# Appendix: Strain-independent surface stress and the frequency of a platinum-coated cantilever

A uniform surface stress that does not depend on strain leaves the bending frequencies of a cantilever unchanged to first order in one-dimensional beam theory. This appendix drops the strain independence and keeps the other premises. The stress may then change with strain as the lever vibrates, and the electrode potential can alter the frequency through this dependence.

## Premises and conventions

The lever has length $L$, width $b$ and a core of thickness $h_s$ and Young's modulus $E_s$. Identical platinum films of thickness $h_f$ and modulus $E_f$ cover both faces, so the total thickness is $h=h_s+2h_f$. Both faces are at the same electrode potential $\varphi$. This symmetry removes static bending.

The axial strain $\varepsilon$ is positive in extension, and $z$ is measured from the midplane. The surface energy $\gamma(\varepsilon,\varphi)$ is the electrochemical potential energy at fixed $\varphi$, per unit of undeformed area. It defines the surface stress and the surface elastic modulus:

$$
\tau=\frac{\partial\gamma}{\partial\varepsilon},\qquad
S=\frac{\partial^2\gamma}{\partial\varepsilon^2}.
$$

Positive $\tau$ is tensile. The bulk moduli, the dimensions and the mass per length $\mu$, including any entrained liquid, are held fixed. Damping and lateral constraint at the clamp are left out. Results are kept to first order in the surface quantities.

## Where the assumption enters

Let $u$ and $w$ be the axial and transverse displacements about the static state of strain $\varepsilon_0$. For small slopes,

$$
\varepsilon(z)=\varepsilon_0+u'+\tfrac12 w'^2-z\,w'' .
$$

The sum of bulk and surface energy per length, expanded to second order in the displacements, is

$$
\Phi=\Phi_0+N\left(u'+\tfrac12 w'^2\right)+\tfrac12 A\,u'^2+\tfrac12 D\,w''^2,
$$

where $A$ is the axial stiffness and

$$
N=b\left[(E_sh_s+2E_fh_f)\,\varepsilon_0+2\tau(\varepsilon_0)\right].
$$

Static equilibrium makes $N$ constant along the lever, and the free end makes it zero. The surface term $b\tau w'^2$ is therefore cancelled by the bulk term of opposite sign. This cancellation uses the value of $\tau$ at $\varepsilon_0$ and places no condition on its slope. It survives when $\tau$ depends on strain.

Strain independence enters through the bending stiffness. The two faces lie at $z=\pm h/2$, where bending changes the strain by $\mp hw''/2$. Their second-order energy adds to that of the bulk:

$$
D=\frac{bE_*h^3}{12}+\frac{bSh^2}{2},\qquad
E_*=E_f+(E_s-E_f)\left(\frac{h_s}{h}\right)^3 .
$$

Setting $S=0$ removes the second term of $D$ and restores the original result.

## The first correction

With $N=0$, the equation of motion is $Dw''''+\mu\ddot w=0$. The clamped end has $w=w'=0$, and the free end has $w''=w'''=0$. The angular frequencies are

$$
\omega_n=\frac{\lambda_n^2}{L^2}\sqrt{\frac{D}{\mu}},\qquad
\cos\lambda_n\cosh\lambda_n=-1 .
$$

The numbers $\lambda_n$ do not contain $D$, so every bending mode has the same fractional shift. Expanding the square root gives

$$
\boxed{\frac{\delta\omega_n}{\omega_n}=\frac{3S}{E_*h}}
$$

relative to the lever with $S=0$. The static strain $\varepsilon_0$ is itself of first order in $\tau$. Replacing $S(\varepsilon_0)$ by $S(0)$ therefore changes the shift at second order.

A constant $S$ gives a constant offset. A change of electrode potential moves the frequency by

$$
\frac{\Delta\omega_n}{\omega_n}=\frac{3\,\Delta S}{E_*h}.
$$

## How the potential changes the surface modulus

A model double layer supplies $\Delta S$. Let $v$ be the electrode potential measured from the potential of zero charge of the unstrained surface. Strain shifts that potential of zero charge by $a\varepsilon$, and the capacitance per undeformed area is $c(1+\beta\varepsilon)$. With $\gamma_0(\varepsilon)$ as the energy of the uncharged surface,

$$
\gamma=\gamma_0(\varepsilon)-\frac{c}{2}(1+\beta\varepsilon)(v-a\varepsilon)^2 .
$$

Differentiation at $\varepsilon=0$ gives

$$
\tau=\gamma_0'+cav-\frac{c\beta}{2}v^2,\qquad
S_\varphi=\gamma_0''-ca^2+2ca\beta v .
$$

The subscript means that the potential stays fixed through each vibration cycle, with charge flowing to and from the surface. If $\beta=0$, the potential changes $\tau$ by $ca\,\Delta v$ but leaves $S_\varphi$ unchanged. The surface is then elastic and its stress responds to the potential, yet the frequency does not move.

In the opposite limit each surface element keeps its charge during a cycle. The charge per undeformed area is $q=cv$, and the energy at fixed charge is

$$
\gamma+q v=\gamma_0(\varepsilon)+\frac{q^2}{2c(1+\beta\varepsilon)}+qa\varepsilon ,
$$

where $v$ on the left follows the strain at fixed $q$. Two derivatives at $\varepsilon=0$, followed by $q=cv$, give

$$
S_q=\gamma_0''+c\beta^2v^2 .
$$

Here $v$ is again the potential set before the vibration. The term linear in $v$ has vanished. For a step from $v=0$ to $v=\Delta v$, the two changes are

$$
\Delta S_\varphi=2ca\beta\,\Delta v,\qquad
\Delta S_q=c\beta^2(\Delta v)^2 .
$$

## Size for the coated lever

The model film has an assumed texture with (111) planes parallel to the faces. Under uniaxial stress, cubic elasticity gives the same Young's modulus along every direction in such a plane:

$$
\frac1{E_f}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}} .
$$

The compiled room-temperature values listed by D. N. Blaschke are $C_{11}=$ 346.7 GPa, $C_{12}=$ 250.7 GPa and $C_{44}=$ 76.5 GPa. They give $E_f=$ 185 GPa.

The lever has a core of 500 nm and a film of 30 nm on each face. With an assumed core modulus of 170 GPa, the effective bending modulus is $E_*=$ 174 GPa.

The double layer has the assumed parameters $c=$ 0.3 F/m², $a=$ −1 V and $\beta=$ 1. The potential is raised by $\Delta v=$ 0.4 V from the potential of zero charge. The surface stress then changes by −0.144 N/m on each face. This change contributes no frequency shift through the axial load. The change in surface modulus gives the shifts below, stated in hertz for a mode at an assumed 50 kHz.

| Condition during each cycle | $\Delta S$ (N/m) | Fractional shift (parts per million) | Frequency shift (Hz) |
|---|---:|---:|---:|
| Fixed potential | −0.240 | −7.37 | −0.369 |
| Fixed charge | 0.0480 | 1.47 | 0.0737 |

These are results of the model lever, since they rest on the assumed parameters. Here the two electrical conditions give shifts of opposite sign, and the shift at fixed potential is the larger in magnitude. Reversing the potential step reverses the fixed-potential shift and leaves the fixed-charge shift unchanged, because the first is linear in $\Delta v$ and the second quadratic.

This reversal of the potential step is illustrated by plotting the fractional shift against $\Delta v$ for both electrical conditions, with the lever's dimensions and moduli held fixed and $c=$ 0.3 F/m², $a=$ −1 V and $\beta=$ 1. The fixed-potential line changes sign at $\Delta v=0$, while the fixed-charge parabola is positive on both sides. The two shifts therefore have opposite signs for a positive step and the same sign for a negative step in the plotted range.

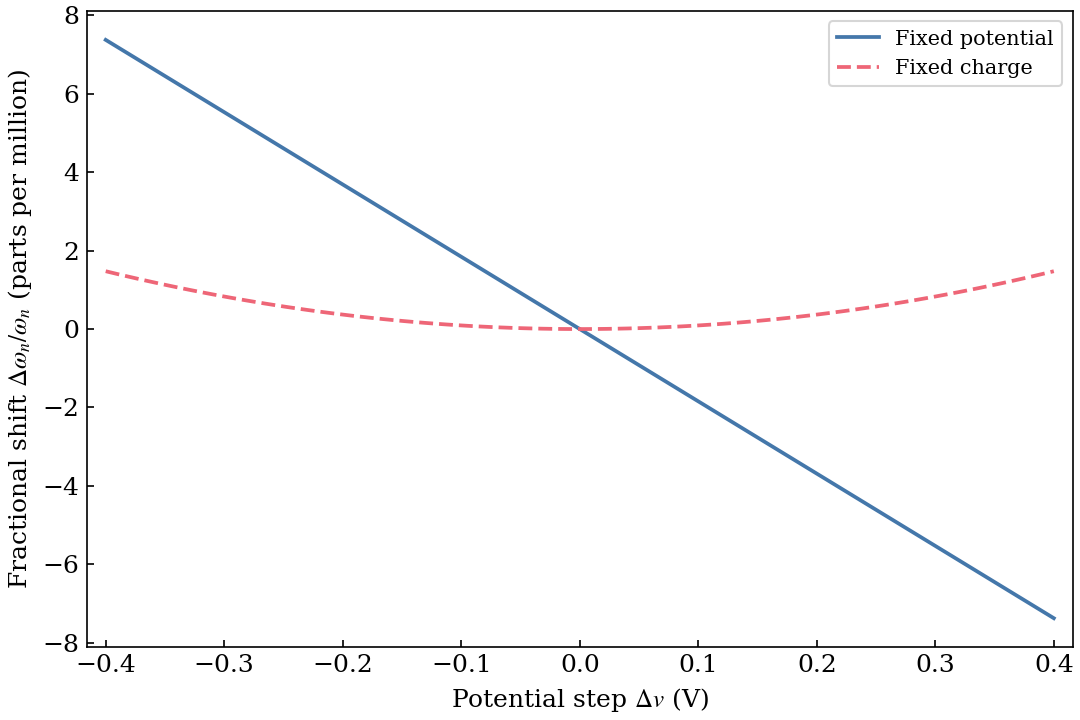

